# What moves the boron balance in doped silicon

We have a silicon crystal at 1273 K, one side doped with fixed donors, the other undoped. A trace of boron spreads until its net flow stops. We want the ratio of its densities, doped side over undoped side. Several influences each multiply that ratio by a factor, and here each factor is written as an energy, so that factors combine by adding or subtracting heights.

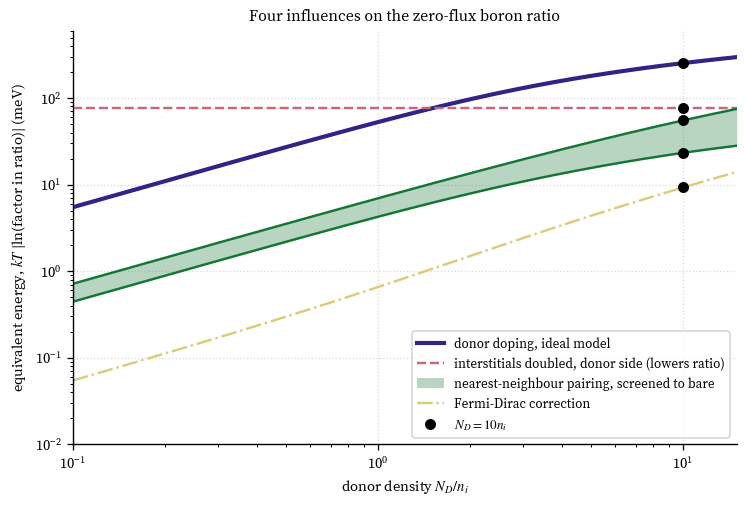

First, a yardstick. $kT$ is 110 meV here, so the gridline at 10 meV means a change of about ten percent. Follow it across.

The yellow curve, the correction for Fermi-Dirac statistics, stays under that line until just past its black dot. For a ten-percent answer, you can drop it up to there.

The green band is boron sitting next to a donor. Up to $N_D = n_i$, the intrinsic carrier density, it is under the line too. At the black dots it adds roughly 25 to 65 percent to the boron on the doped side. The band is wide because we don't know how well the carriers screen the attraction at one bond length, and it counts nearest neighbours only. Treat it as a rough size.

Now the two big ones. Dark blue is the doping itself: donors raise the potential, and negative boron gathers there. The dashed line is an outside source keeping silicon interstitials doubled on the doped side. Boron travels with interstitials, so it leaves that side more readily, and the ratio is halved at any doping.

These two pull in opposite directions, so subtract. Take the top two black dots: about 250 minus 75 leaves 175 meV. Divide by 110 and exponentiate: the ratio is about 5, still in favour of the doped side.

Now find where dark blue meets the dashed line, and read the doping below it. There the two cancel, and boron is equally dense on both sides. Anywhere to the left, these two together leave the *undoped* side richer in boron, donors or not.